\section*{One trap sheet and the capacitance dispersion per e-fold}

Border traps in a gate oxide, filled and emptied by tunnelling from an accumulated semiconductor, make the capacitance fall with the logarithm of frequency. One sheet of traps gives the size of this fall in closed form.

\subsection*{Conventions}

Let $x$ be the depth in the oxide, measured from the semiconductor. The oxide has thickness $t$ and permittivity $\varepsilon_{ox}$. The semiconductor capacitance $C_s$ is independent of frequency. All capacitances are per area, signals vary as $e^{i\omega t'}$ with time $t'$, and $q>0$ is the elementary charge. The trap density $N$, per volume and energy, is uniform. Traps at depth $x$ relax with the time
\begin{equation}
\tau(x)=\tau_0e^{2\kappa x},\qquad x_\omega=\frac{1}{2\kappa}\ln\frac{1}{\omega\tau_0},
\end{equation}
so that $\omega\tau(x_\omega)=1$. Without traps the stack has the series capacitance $C_0=(1/C_s+t/\varepsilon_{ox})^{-1}$.

\subsection*{The one-sheet model}

Over a depth $1/(2\kappa)$, $\ln\tau$ grows by one. Collect the traps of such a slice in one sheet at depth $x_1$. A slow potential change $v$ at the sheet moves its levels by $-qv$ and changes its charge by $-C_tv$, with
\begin{equation}
C_t=\frac{q^2N}{2\kappa}.
\end{equation}
At frequency $\omega$ the charge is $-yv$, where $y=C_t/(1+i\omega\tau)$ and $\tau=\tau(x_1)$.

The sheet divides the stack into a semiconductor side and a gate side:
\begin{equation}
\frac1{C_a}=\frac1{C_s}+\frac{x_1}{\varepsilon_{ox}},\qquad
\frac1{C_b}=\frac{t-x_1}{\varepsilon_{ox}}.
\end{equation}
For a gate signal $V$, Gauss's law at the sheet reads $C_b(V-v)=(C_a+y)v$. The gate charge is $C_b(V-v)$. Eliminating $v$ and dividing by $V$ gives the complex capacitance
\begin{equation}
\tilde C=C_0+\frac{h^2C_t}{1+r+i\omega\tau},\qquad
r=\frac{C_t}{C_a+C_b},
\end{equation}
with
\begin{equation}
h=\frac{C_b}{C_a+C_b}=C_0\left(\frac1{C_s}+\frac{x_1}{\varepsilon_{ox}}\right).
\end{equation}
The factor $h$ enters twice: once for the share of $V$ that reaches the sheet, once for the share of the sheet's charge that is imaged on the gate.

The measured capacitance is $C=\mathrm{Re}\,\tilde C$. From low to high frequency it falls by $h^2C_t/(1+r)$. Since $r$ is proportional to $N$, the fall to first order in $N$ is
\begin{equation}
\Delta C=h^2C_t=\frac{q^2N}{2\kappa}\left[C_0\left(\frac1{C_s}+\frac{x_1}{\varepsilon_{ox}}\right)\right]^2 .
\end{equation}

\subsection*{From one step to a slope}

$\Delta C$ is the height of a whole step. The local slope of one sheet, to first order, is
\begin{equation}
\frac{dC}{d\ln\omega}=-\frac{\Delta C}{2}\,\mathrm{sech}^2(\ln\omega\tau),
\end{equation}
which peaks at half of $\Delta C$ in magnitude. Now take an unbounded row of sheets with equal $h$, spaced by $1/(2\kappa)$. Raising $\omega$ by a factor $e$ gives each sheet the response that its deeper neighbour had. The differences telescope, and $C$ falls by exactly one $\Delta C$ per e-fold.

A single sheet peaks at half of $\Delta C$ per e-fold, whereas the row keeps a nearly constant slope of one $\Delta C$ per e-fold. The figure shows both first-order slopes against $\ln\omega\tau$, where $\tau$ belongs to the single sheet, for equal $h$ and the spacing $1/(2\kappa)$. The curves of the two nearest neighbours overlap with that of the sheet and supply much of the missing half at its peak.

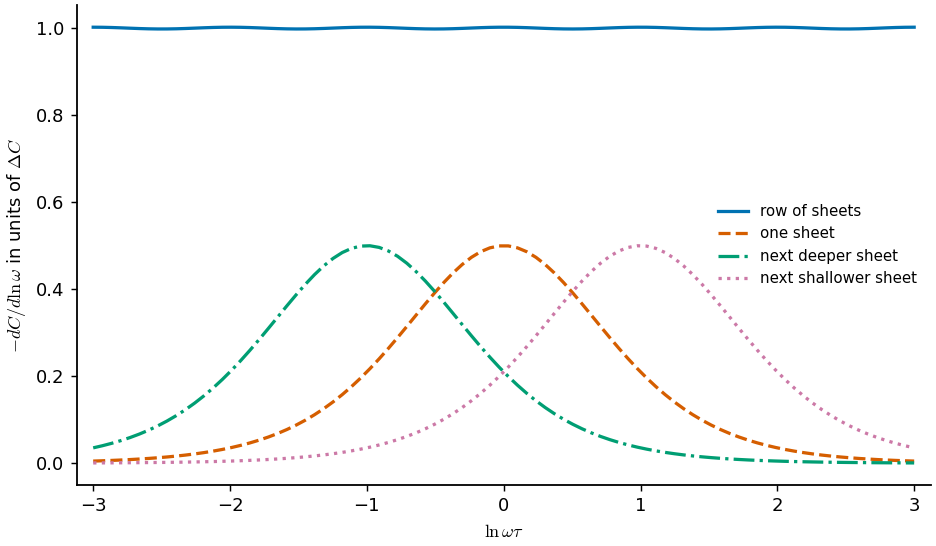

\subsection*{Comparison with the general statement}

For continuous traps, first-order contributions add. Let $h(x)$ be the factor above at depth $x$, and put $s=2\kappa(x-x_\omega)$. In the limit $\omega\tau_0\to0$ and $\omega\tau(t)\to\infty$ the integral runs over all $s$. The weight $\frac12\mathrm{sech}^2s$ has area 1, mean 0 and variance $\pi^2/12$, and $h$ is linear in $x$. Hence
\begin{equation}
\frac{dC}{d\ln\omega}=-\frac{q^2N}{2\kappa}\left[h(x_\omega)^2+\frac{\pi^2}{12}\left(\frac{C_0}{2\kappa\varepsilon_{ox}}\right)^2\right].
\end{equation}
The first term is the one-sheet result with $x_1=x_\omega$. The second comes from the spread of responding depths.

If the relaxation time depends on the occupancy $f$, the depth shifts. With capture rate $1/\tau$, detailed balance gives the relaxation time $f\tau$, and uniform $N$ weights all $f$ between 0 and 1 equally. The response is centred where $\omega f\tau=1$, at $x_\omega-\ln f/(2\kappa)$. Its mean depth is $x_\omega+1/(2\kappa)$, which replaces $x_\omega$ in $h$; the variance $\pi^2/12$ becomes $1+\pi^2/12$.

\subsection*{Numbers}

Take a model stack of the Al$_2$O$_3$/n-InGaAs kind with $t=$ 5 nm. Its assumed parameters are: relative permittivity 8, $C_s=$ 2 $\mu$F/cm$^2$, $\kappa=$ 5 nm$^{-1}$, $\tau_0=$ 0.1 ns and $N=$ 5 × 10¹⁸ eV$^{-1}$cm$^{-3}$. Then $C_0=$ 0.829 $\mu$F/cm$^2$ and $C_t=$ 8.01 nF/cm$^2$. With one relaxation time per depth, the leading term gives:

\begin{center}
\begin{tabular}{cccc}
Frequency & $x_\omega$ (nm) & $h(x_\omega)$ & $-dC/d\ln\omega$ (nF/cm$^2$)\\
\hline
1 kHz & 1.43 & 0.582 & 2.71\\
31.6 kHz & 1.08 & 0.541 & 2.35\\
1 MHz & 0.737 & 0.501 & 2.01
\end{tabular}
\end{center}

For a single sheet at the depth in the middle row, $r=$ 0.00240, and the full step is 2.342 nF/cm$^2$, against 2.348 nF/cm$^2$ to first order. At the same frequency the spread term is 3.8 × 10⁻⁴ of the leading term. Lower frequencies reach deeper traps, where $h$ is larger, so the dispersion per e-fold is larger at 1 kHz than at 1 MHz.